Raman relaxation laws of a Kramers doublet

Premises for all the notes below. A spin ½ sits in a ground Kramers doublet. Strain γᵢ couples to it through Hermitian, spin-independent operators Vᵢ that are even under time reversal. A Raman event absorbs one phonon of energy E₁ and emits another of energy E₂. I write δ = gμ_B B for the Zeeman splitting and Δ for an excitation gap. With W↑ and W↓ the two flip rates, 1/T₁ = W↑ + W↓.

PROBLEM 1. What does time reversal forbid at B = 0?

Let |a⟩ and |b⟩ = Θ|a⟩ be the doublet, with Θ antiunitary and Θ² = −1. Find how the Raman amplitude from |a⟩ to |b⟩ starts at low phonon energy.

Solution. Take an operator O that commutes with Θ. Antiunitarity means ⟨u|v⟩ = ⟨Θv|Θu⟩, so

⟨b|O|a⟩ = ⟨Θa|Oa⟩ = ⟨ΘOa|Θ²a⟩ = −⟨OΘa|a⟩ = −⟨b|O†|a⟩.

A Hermitian O therefore has no matrix element between the partners. An anti-Hermitian O may have one.

At B = 0 the energies satisfy E₁ = E₂ = E. Let Pₙ project on the excited level with gap Δₙ. Second-order perturbation theory, with strain i absorbed and strain j emitted, gives

M = −Σₙ ⟨b| VⱼPₙVᵢ/(Δₙ−E) + VᵢPₙVⱼ/(Δₙ+E) |a⟩.

I split the products into Sₙ = VⱼPₙVᵢ + VᵢPₙVⱼ, which is Hermitian, and Aₙ = VⱼPₙVᵢ − VᵢPₙVⱼ, which is anti-Hermitian. Both commute with Θ, because the Vᵢ and Pₙ do. So Sₙ drops out, and

M = −Σₙ ⟨b|Aₙ|a⟩ E/(Δₙ²−E²).

The constant term, of order 1/Δₙ, is gone. The amplitude starts linearly in E, and it needs two different strain operators, since Aₙ = 0 for i = j.

PROBLEM 2. Amplitudes of a model donor in a field

I now take one ground orbital |g⟩ and two excited orbitals |1⟩, |2⟩, all real, with

Vᵢ = D(|i⟩⟨g| + |g⟩⟨i|), i = 1, 2.

The ground doublet has the Zeeman energy (δ/2)σ_z. The excited orbitals have

H_e = Δ + λLσ_x + (δ/2)(σ_z + ησ_x), L = i|2⟩⟨1| − i|1⟩⟨2|.

Spin axes are set by the field, independently of the crystal axes. λ is a spin-orbit energy, and η tilts the excited-state Zeeman axis. Find the flip amplitudes ↓ → ↑ to first order in λ and in η.

Solution. Energy conservation reads E₁ = E₂ + δ. The initial energy is −δ/2, so the two time orders contain the resolvents

−(H_e + δ/2 − E₁)⁻¹ and −(H_e + δ/2 + E₂)⁻¹.

A single spin-flip term in H_e stands between two unperturbed denominators. In the first order these are Δ − E₁ for spin down and Δ + δ − E₁ = Δ − E₂ for spin up. In the second they are Δ + E₂ and Δ + δ + E₂ = Δ + E₁.

Different strains (absorb 1, emit 2). The spin-orbit term acts, with ⟨2|L|1⟩ = i and ⟨1|L|2⟩ = −i:

M₁₂ = iλD² [1/((Δ−E₁)(Δ−E₂)) − 1/((Δ+E₁)(Δ+E₂))]
  = 2iλD²Δ(E₁+E₂)/((Δ²−E₁²)(Δ²−E₂²)).

Equal strains. L has no diagonal element, so the tilted Zeeman term acts:

M₁₁ = ½ηδD² [1/((Δ−E₁)(Δ−E₂)) + 1/((Δ+E₁)(Δ+E₂))].

For phonon energies far below Δ, and with the mean energy E = (E₁+E₂)/2,

|M₁₂| = 4λD²E/Δ³, |M₁₁| = |η|δD²/Δ².

The first is the linear amplitude of Problem 1. The second is a symmetric term, which the field has released from the time-reversal ban. Exchanging the labels 1 and 2 changes neither modulus, and the reverse flip ↑ → ↓ has the same moduli at the same mean energy.

PROBLEM 3. Strain spectrum

Let γ₁ = ∂u_y/∂z + ∂u_z/∂y and γ₂ = ∂u_z/∂x + ∂u_x/∂z. The host is an isotropic elastic medium of density ϱ with sound speeds v_t and v_l, and the strain is uniform over the orbit. Find J(E) = Σ_p |γᵢ(p)|² δ(E − ħω_p), where γᵢ(p) is the strain amplitude of one phonon.

Solution. A phonon of wavevector q and polarisation e in a volume V has displacement amplitude √(ħ/(2ϱVω)). Its squared strain amplitude for γ₁ is therefore

|γ₁(p)|² = (ħq²/(2ϱVω)) (n_y e_z + n_z e_y)², n = q/|q|.

Summed over three orthogonal polarisations, the bracket squared becomes n_y² + n_z², with angular mean 2/3. The longitudinal mode alone gives 4n_y²n_z², with mean 4/15. The two transverse modes share the rest, 2/5.

The mode sum is V∫q²dq/(2π²) for each branch, with q = E/(ħv). Hence

J(E) = κE³, κ = [2/(5v_t⁵) + 4/(15v_l⁵)] / (4π²ϱħ³).

Reflection x → −x reverses γ₂ and leaves γ₁ alone, so the mixed sum Σ_p γ₁(p)γ₂(p)* vanishes. The four choices of absorbed and emitted strain then add as rates, without interference.

PROBLEM 4. The two power laws

Find 1/T₁ through second order in δ/kT, for thermal phonon energies far below Δ and kT far below the Debye energy.

Solution. I put x = E/kT and y = δ/kT, so that the two phonons have energies (x ± y/2)kT. Adding the rates of both flip directions brings in the Bose factors

n₁(n₂+1) + n₂(n₁+1) = cosh(y/2)/(cosh x − cosh(y/2)) ≡ F(x,y).

The golden rule, with two unequal and two equal strain pairs, gives

1/T₁ = (2π/ħ) κ² ∫dE (E² − δ²/4)³ · 2(|M₁₂|² + |M₁₁|²) F, E > δ/2.

Every factor is even in δ, so no term linear in B appears.

Thermal integrals. At y = 0, F becomes h(x) = 1/(cosh x − 1) = 2eˣ/(eˣ−1)² = 2Σ m e^(−mx), summed over m ≥ 1. Integrating term by term from 0 to ∞,

∫xⁿ h dx = 2 n! ζ(n).

The unequal pairs carry E⁶ from the strain spectra and E² from the amplitude. They give 8! ζ(8) and T⁹. The equal pairs carry E⁶δ² and give 6! ζ(6) and B²T⁷. A constant amplitude at zero field would also have given T⁷, and Problem 1 sets it to zero.

Energy exchange with the spin. The T⁹ integrand itself depends on δ, and its δ² part has the same form B²T⁷. To order y²,

x²(x² − y²/4)³F = x⁸h + y² [ x⁸ cosh x/(8(cosh x − 1)²) − ¾x⁶h ].

The region x ~ y contributes at order y⁷, so the expansion may be integrated from 0. With the identity

cosh x/(cosh x − 1)² = (2h + h″)/3

and two integrations by parts, ∫x⁸h″dx = 8·7 ∫x⁶h dx. The bracket then integrates to

(1/12) [∫x⁸h dx + 19 ∫x⁶h dx].

Collecting everything:

1/T₁ = aT⁹ + bB²T⁷,
a = C_A k⁹ 8! ζ(8),
b = (gμ_B)² k⁷ { C_S 6! ζ(6) + C_A [8! ζ(8) + 19·6! ζ(6)]/12 },
C_A = 2⁷π κ²λ²D⁴/(ħΔ⁶), C_S = 8π κ²η²D⁴/(ħΔ⁴).

The C_S term is field mixing, with the thermal integral 6! ζ(6). The C_A term in b is the Zeeman energy exchanged with the phonons, and it stays when η = 0.

How large must the gap be? At δ = 0 the full |M₁₂|² exceeds its leading form by the factor (1 − E²/Δ²)⁻⁴ = 1 + 4E²/Δ² + … The first relative correction to aT⁹ is thus

c = 4(kT/Δ)² · 10! ζ(10)/(8! ζ(8)) = (18.9·kT/Δ)².

The law needs Δ to be large against 18.9 kT, a stronger demand than Δ ≫ kT.

PROBLEM 5. A phosphorus donor in silicon at 0.3 T, between 3 and 7 K

Evaluate the law for a model of this donor, and test its premises of a large gap and a uniform strain.

Solution. For the host I use the compiled values C₁₁ = 165.64 GPa and C₄₄ = 79.51 GPa (Oses 2018), with v_l = √(C₁₁/ϱ), v_t = √(C₄₄/ϱ) and an assumed density of 2300 kg/m³. The isotropic medium has speeds v_t = 5880 m/s and v_l = 8490 m/s.

The donor parameters are all assumed: Δ = 12 meV, λ = 0.1 meV, D = 1 eV, η = 0.01 and g = 2. The results are those of this model.

The compiled Debye temperature is θ = 645 K (Råsander 2015). At 7 K the ratio θ/T is 92.1, and e^(−θ/T) = 9.6 × 10⁻⁴¹, which justifies the infinite upper limit. The Zeeman ratio δ/kT is 0.134 at 3 K and falls as 1/T.

The coefficients are

a = 3.30 × 10⁻⁶ s⁻¹K⁻⁹,
b = 6.76 × 10⁻⁷ s⁻¹T⁻²K⁻⁷.

Field mixing supplies a fraction 0.0143 of b. The rest is energy exchange.

Finite orbit. Problem 3 took the strain as uniform. To test that, I give all three orbitals the same envelope density e^(−2r/r₀)/(πr₀³), with an assumed radius r₀ = 2 nm. A phonon enters through e^(iq·r), so each coupling D is multiplied by

f(q) = ∫ e^(iq·r) e^(−2r/r₀)/(πr₀³) d³r = (1 + q²r₀²/4)⁻².

In κ the transverse and longitudinal parts thereby acquire f² at their own wavevectors q = E/(ħv), once for each of the two phonons. I integrate the rate of Problem 4 numerically with these factors and the leading amplitudes.

In the table, "point" is aT⁹ + bB²T⁷ and "field share" is the part of it due to bB²T⁷. "Orbit" is the rate with f included. The last two columns give the first gap correction, relative to the zero-field rate, without and with f.

T (K) | point (1/s) | field share | orbit (1/s) | c, point | c, orbit
3 | 0.0650 | 0.00205 | 0.0108 | 0.167 | 0.0864
5 | 6.44 | 7.38 × 10⁻⁴ | 0.223 | 0.463 | 0.153
7 | 133 | 3.76 × 10⁻⁴ | 1.16 | 0.907 | 0.208

I read three things from it.

First, the field share is largest at the lowest temperature, where it is 0.00205. In the point model at 0.3 T the T⁹ term carries the relaxation throughout the window.

Second, the point law is not a closed answer at 7 K: its first gap correction there exceeds one half. The orbit factor damps the high-energy phonons and lowers this correction at all three temperatures.

Third, the finite orbit removes more than half of the point rate at each temperature. Between 3 and 7 K the orbit rate rises with a mean exponent

ln(ratio of rates)/ln(ratio of temperatures) = 5.52,

below 9. For this model donor, aT⁹ + bB²T⁷ is the limit reached when δ ≪ kT, the thermal phonons are long against r₀ and their energies are small against Δ. In the window itself I use the orbit column, with its last entry as the measure of what the gap expansion leaves out at first order.

The point law lies above the orbit rate, here plotted against temperature at B = 0.3 T and r₀ = 2 nm, with the other donor parameters as in the table. The two curves draw together towards low temperature, where the thermal phonons become long against r₀. On warming they separate, and the orbit rate climbs less steeply than the point law.

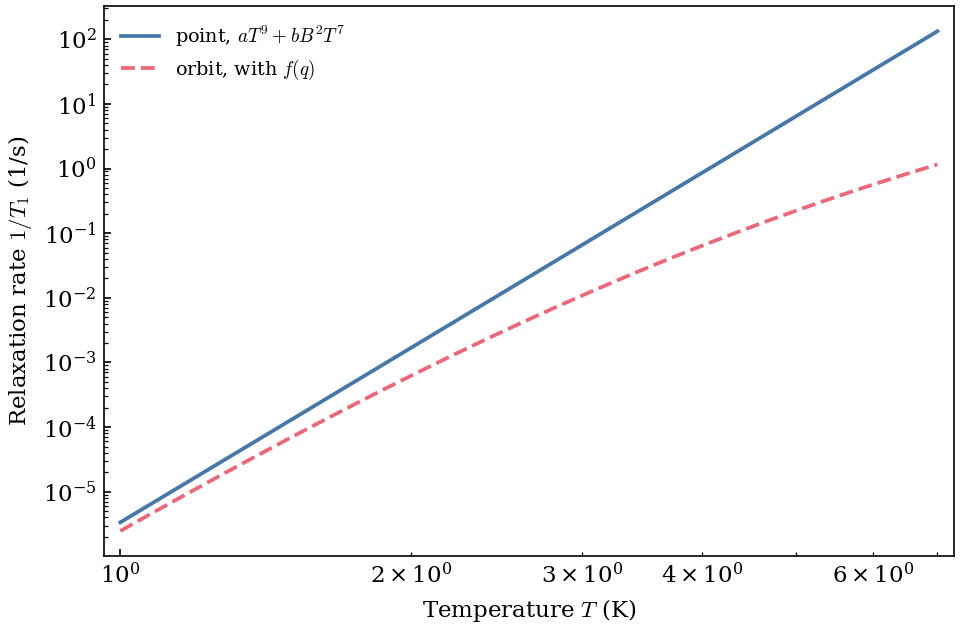

